# Choosing a cell length to tell surface diffusion from reservoir exchange

A stressed solid surface ripples in a periodic cell, and the number of waves that wins can reveal how matter moves. The cell length must be one at which the two transport laws favour different numbers. In panel (c), this rules out the stretches where the dashed line lies on the blue one. Two usable candidates are 2700 Å and 4000 Å.

How long must each run before the winner stands out? If two ripples start with equal amplitudes, the faster is twice as large as the slower after

$$\tau=\frac{\ln 2}{\Delta r},$$

where $\Delta r$ is the vertical gap between their curves and $\tau$ is in units of the shortest $e$-folding time for that transport law.

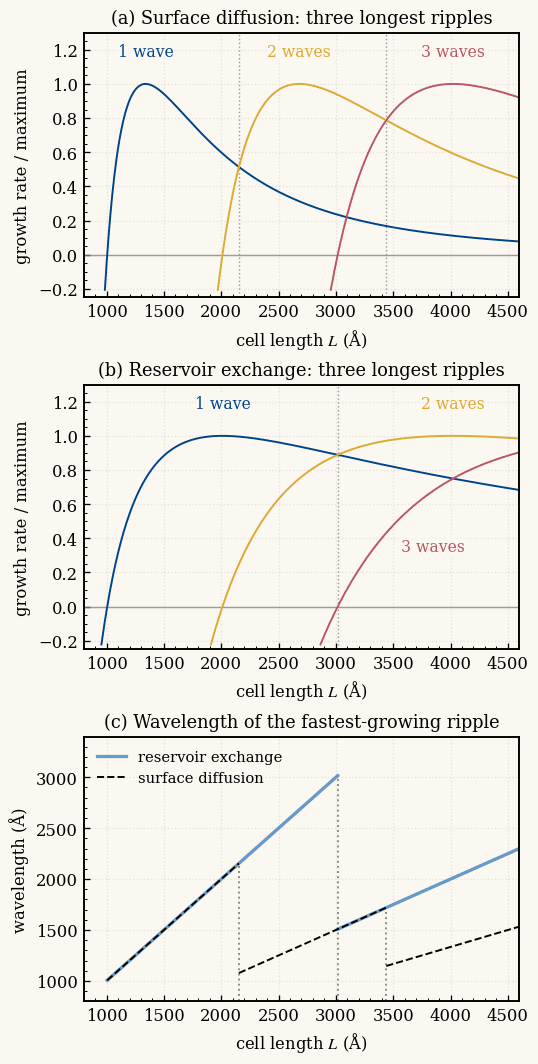

**Reservoir exchange, panel (b).** At 2700 Å, blue stands at 0.93 and yellow at 0.76. With each reading good to ±0.01, the gap is 0.17 ± 0.02, so $\tau=4.1$, with a range of 3.6 to 4.6. At 4000 Å, yellow is at its maximum, and its two rivals nearly coincide at 0.75. The gap of 0.25 ± 0.02 gives $\tau=2.8$, with a range of 2.6 to 3.0.

**Surface diffusion, panel (a).** The same subtraction, winner minus nearest rival, reverses the ranking:

| Cell length | $\tau$, surface diffusion | $\tau$, reservoir exchange |
|---|---|---|
| 2700 Å | 1.0 | 4.1 |
| 4000 Å | 1.7 | 2.8 |

The reading error is too small to change either ranking. Compare the cells within a column only: each panel is scaled to its own maximum, so the columns have different clocks.

The shorter cell is therefore the better choice if surface diffusion is expected and only needs confirming. The longer one is better if reservoir exchange is the likelier answer.

With no prior expectation, compare how much the winner must grow before it leads by a factor of two. This is a pure number, so the clocks drop out. Under reservoir exchange it is $e^{0.93\times4.1}\approx45$ in the shorter cell, but only $e^{2.8}\approx16$ in the longer one; under surface diffusion it is below 6 in both. The curves come from a linear theory valid for small slopes, so a surface prepared for either outcome must start much flatter in the shorter cell. By this measure 4000 Å has the milder worst case, at the price of a cell about 1.5 times as long.

The lengths belong to a model solid with round parameters, whose critical wavelength is where the blue curves cross zero. For another stress or surface energy, scale both cells with that wavelength; within the same model, the values of $\tau$ carry over unchanged.